# Ion–neutral synergy: limits and scaling of the steady coverage

**Student:** Ions and radicals arrive independently. Why should their etch rates not simply add?

**Lecturer:** Because in our model each removal needs both. Take fluorocarbon radicals and Ar⁺ ions on SiO₂, with $\sigma$ adsorption sites per unit area, of which a fraction $\theta$ is occupied. Radicals of flux $J_n$ stick with probability $s$ on empty sites and reflect from occupied ones, so no thick polymer forms. Ions of flux $J_i$ remove on average $Y\theta$ adsorbed units each, together with the oxide bound to them. We set sputtering of bare oxide, thermal desorption, spontaneous etching and redeposition to zero. With constant $A=sJ_n$ and $B=YJ_i$,

$$\sigma\frac{d\theta}{dt}=A(1-\theta)-B\theta .$$

The steady coverage and removal rate are

$$\theta_s=\frac{A}{A+B},\qquad R=B\theta_s=\frac{YJ_i\,sJ_n}{YJ_i+sJ_n},\qquad \frac1R=\frac1A+\frac1B .$$

The rate vanishes when either flux does and is positive when both are present: that is the synergy. Since $R$ counts adsorbed units, the etch velocity is $v=R/(\nu n)$, where $\nu$ units are consumed per SiO₂ formula unit and $n$ is the number density of formula units.

## Dimensions and flux limits

**Student:** Could dimensional analysis have given that? It cannot place $s$ and $Y$, which are pure numbers.

**Lecturer:** The balance places them, inside $A$ and $B$. That leaves four quantities, $A$, $B$, $\sigma$ and $t$, built from two dimensions, area and time. They form two independent groups,

$$x=\frac AB,\qquad \frac t\tau\quad\text{with}\quad\tau=\frac{\sigma}{A+B}.$$

The steady state is independent of $t$, so $R/B$ is a function of $x$, and $\sigma$ drops out. The balance supplies the function, $x/(1+x)$.

**Student:** Then why not take the smaller of $A$ and $B$ as the rate?

**Lecturer:** Expand on both sides. The geometric series gives

$$R=A\,[1-x+O(x^2)]\quad(x\ll1),\qquad R=B\,[1-x^{-1}+O(x^{-2})]\quad(x\gg1).$$

The first regime is neutral-limited, and its correction counts radicals that meet occupied sites. The second is ion-limited, and its correction counts ions that meet empty ones. Because $A/R=1+x$ and $B/R=1+1/x$, your rule overestimates the rate most at the crossover $x=1$, by a factor of 2. Keeping its excess below a fraction $\varepsilon<1$ of $R$ requires $x<\varepsilon$ or $x>1/\varepsilon$.

**Student:** Then which flux must a topography simulation compute more accurately?

**Lecturer:** Differentiate:

$$\frac{\partial\ln R}{\partial\ln J_n}=1-\theta_s,\qquad \frac{\partial\ln R}{\partial\ln J_i}=\theta_s .$$

These weights convert small relative flux errors into a relative rate error, so the ion flux matters more when $x>1$. They sum to 1: scaling both fluxes by a common factor scales the rate by that factor and leaves the coverage unchanged.

## Numbers for an open surface

**Student:** Where does an oxide etch lie on this scale?

**Lecturer:** Take an open-surface radical flux $J_n=J_0$ of 2 × 10¹⁷ cm⁻² s⁻¹, an ion flux of 10¹⁶ cm⁻² s⁻¹ and an ion energy $E$ of 400 eV. Assume the yield law

$$Y=Y_0\left(\sqrt{E/E_{\rm th}}-1\right),\qquad E\ge E_{\rm th}.$$

The assumed parameters are $Y_0$ = 0.5, $E_{\rm th}$ = 25 eV, $s$ = 0.2, $\nu$ = 2, $\sigma$ = 10¹⁵ cm⁻² and $n$ = 2 × 10²² cm⁻³, so the results belong to this model oxide.

They give $Y$ = 1.50 and, with the subscript 0 marking open-surface values of $x$, $\theta_s$ and $v$, $x_0$ = 2.67, $\theta_0$ = 0.727 and $v_0$ = 2.73 nm/s. The crossover lies at a radical flux of 7.50 × 10¹⁶ cm⁻² s⁻¹. We are on the ion-limited side, yet $B$ exceeds $R$ by 37.5 percent. For a tolerance $\varepsilon$ = 0.1, the ion-limited formula needs a radical flux above 7.50 × 10¹⁷ cm⁻² s⁻¹, and the neutral-limited formula needs one below 7.50 × 10¹⁵ cm⁻² s⁻¹.

## Ion energy

**Student:** Your yield grows without bound. Surely enough energy buys any rate I want.

**Lecturer:** It empties the surface, and $R$ stays below $A$. Put $B_0=Y_0J_i$ and $\delta=E/E_{\rm th}-1$. Near threshold $B=\tfrac12B_0\delta\,[1-\delta/4+O(\delta^2)]$, and inserting this into the ion-limited expansion gives

$$R=\frac{B_0\delta}{2}\left[1-\left(\frac14+\frac{B_0}{2A}\right)\delta+O(\delta^2)\right].$$

At high energy the neutral-limited expansion applies:

$$R=A\left[1-\frac{A}{B_0}\sqrt{\frac{E_{\rm th}}{E}}+O\!\left(\frac{E_{\rm th}}{E}\right)\right].$$

The crossover $B=A$ lies at $E_*=E_{\rm th}(1+A/B_0)^2$, here 2025 eV. The ceiling on the velocity is $A/(\nu n)$ = 10 nm/s.

## Time

**Student:** You assumed a steady coverage, but etching starts on a bare surface.

**Lecturer:** With $\theta(0)=0$ the balance gives $\theta=\theta_s(1-e^{-t/\tau})$. Integrating $B\theta/(\nu n)$ gives the etched depth

$$z=v\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

For $t\ll\tau$,

$$z=\frac{AB\,t^2}{2\sigma\nu n}\left[1-\frac{t}{3\tau}+O\!\left(\frac{t^2}{\tau^2}\right)\right],$$

so the early depth is proportional to the product of the fluxes. For $t\gg\tau$, $z$ approaches $v(t-\tau)$ with remainder $v\tau e^{-t/\tau}$. The steady formula $z=vt$ therefore overestimates the depth by less than

$$v\tau=\frac{\sigma}{\nu n}\,\theta_s(1-\theta_s)\le\frac{\sigma}{4\nu n}.$$

Here the crossover time $\tau$ is 18.2 ms and $v\tau$ is 0.0496 nm. The bound, which holds for any constant fluxes, is 0.0625 nm.

## Depth of a feature

**Student:** At the floor of a hole I cannot prescribe $J_n$. It depends on what the floor consumes.

**Lecturer:** Then solve for both. Let radicals fly without collisions and reflect diffusely from walls that consume none. Treat the floor as one uniform, diffusely re-emitting patch in steady state, reached by the full ion flux. Let $K$ be the probability of crossing the hole, equal in both directions. The floor re-emits $J_n-R$, and a fraction $1-K$ of that returns:

$$J_n=KJ_0+(1-K)(J_n-R)\quad\Rightarrow\quad J_n=J_0-\frac{1-K}{K}R .$$

One new group appears, $D=s(1-K)/K$. With $R=B\theta$ the steady balance becomes $\theta=(x_0-D\theta)(1-\theta)$, or

$$D\theta^2-(1+x_0+D)\,\theta+x_0=0 .$$

The left side is positive at $\theta=0$ and negative at $\theta=1$, so one root lies between:

$$\theta=\frac{2x_0}{1+x_0+D+\sqrt{(1+x_0+D)^2-4Dx_0}} .$$

Substituting power series in $D$ and in $1/D$ into the quadratic, at fixed $x_0$, gives

$$\theta=\theta_0\left[1-\frac{D}{(1+x_0)^2}+O(D^2)\right],\qquad \theta=\frac{x_0}{D}\left[1-\frac1D+O(D^{-2})\right].$$

At large $D$ the leading rate is $J_0K/(1-K)$. Transport sets it, and both $s$ and $Y$ have cancelled.

**Student:** Could I avoid the coupling by tracing radicals with a fixed loss probability $s$ at the floor?

**Lecturer:** That replaces $R$ by $sJ_n$ in the transport balance, giving $J_n=J_0/(1+D)$ and $\theta=x_0/(1+x_0+D)$. Your initial relative drop would be $D/(1+x_0)$, too large by the factor $1+x_0$, here 3.67. The loss probability consistent with the coverage is $s(1-\theta)$.

**Student:** So is the crossover at $D=1$ or not?

**Lecturer:** Define it as the point where the rate has halved. The balance rearranges to $D=x_0/\theta-1/(1-\theta)$, and $\theta=\theta_0/2$ gives

$$D_{1/2}=2x_0+\frac{2}{2+x_0}.$$

This tends to 1 for a starved open surface and grows as $2x_0$ for a saturated one. Assume the transmission law $K=1/(1+\kappa a)$, with $a$ the ratio of depth to diameter and an assumed $\kappa$ = 0.75. Then $D=s\kappa a$, and the floor velocities are:

| $a$ | $D$ | $v$ from the root (nm/s) | $v$ from two terms (nm/s) | Expansion |
|---|---|---|---|---|
| 2 | 0.300 | 2.66 | 2.67 | small $D$ |
| 10 | 1.50 | 2.37 | 2.42 | small $D$ |
| 60 | 9 | 0.966 | 0.988 | large $D$ |
| 120 | 18 | 0.522 | 0.525 | large $D$ |

The rate halves at $D_{1/2}$ = 5.76, an aspect ratio of 38.4. Since $D_{1/2}$ increases with $x_0$, raising the radical flux moves this crossover to deeper holes, while raising the ion flux or energy moves it to shallower ones.

The plot below shows the floor velocity against aspect ratio on logarithmic axes, at fixed $x_0$ = 2.67, $s$ = 0.2 and $\kappa$ = 0.75. The root stays near $v_0$ in shallow holes, falls to half of it at $a$ = 38.4, and then approaches the transport limit $R=J_0K/(1-K)$, which falls as $1/a$. Your fixed loss probability shares both limits but underestimates the velocity in between, halving it already at $a$ = 24.4.

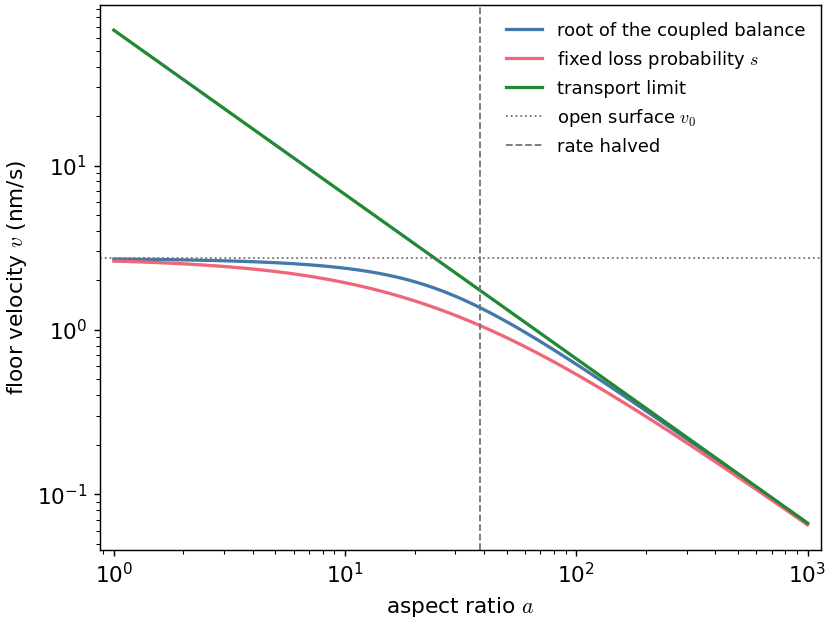

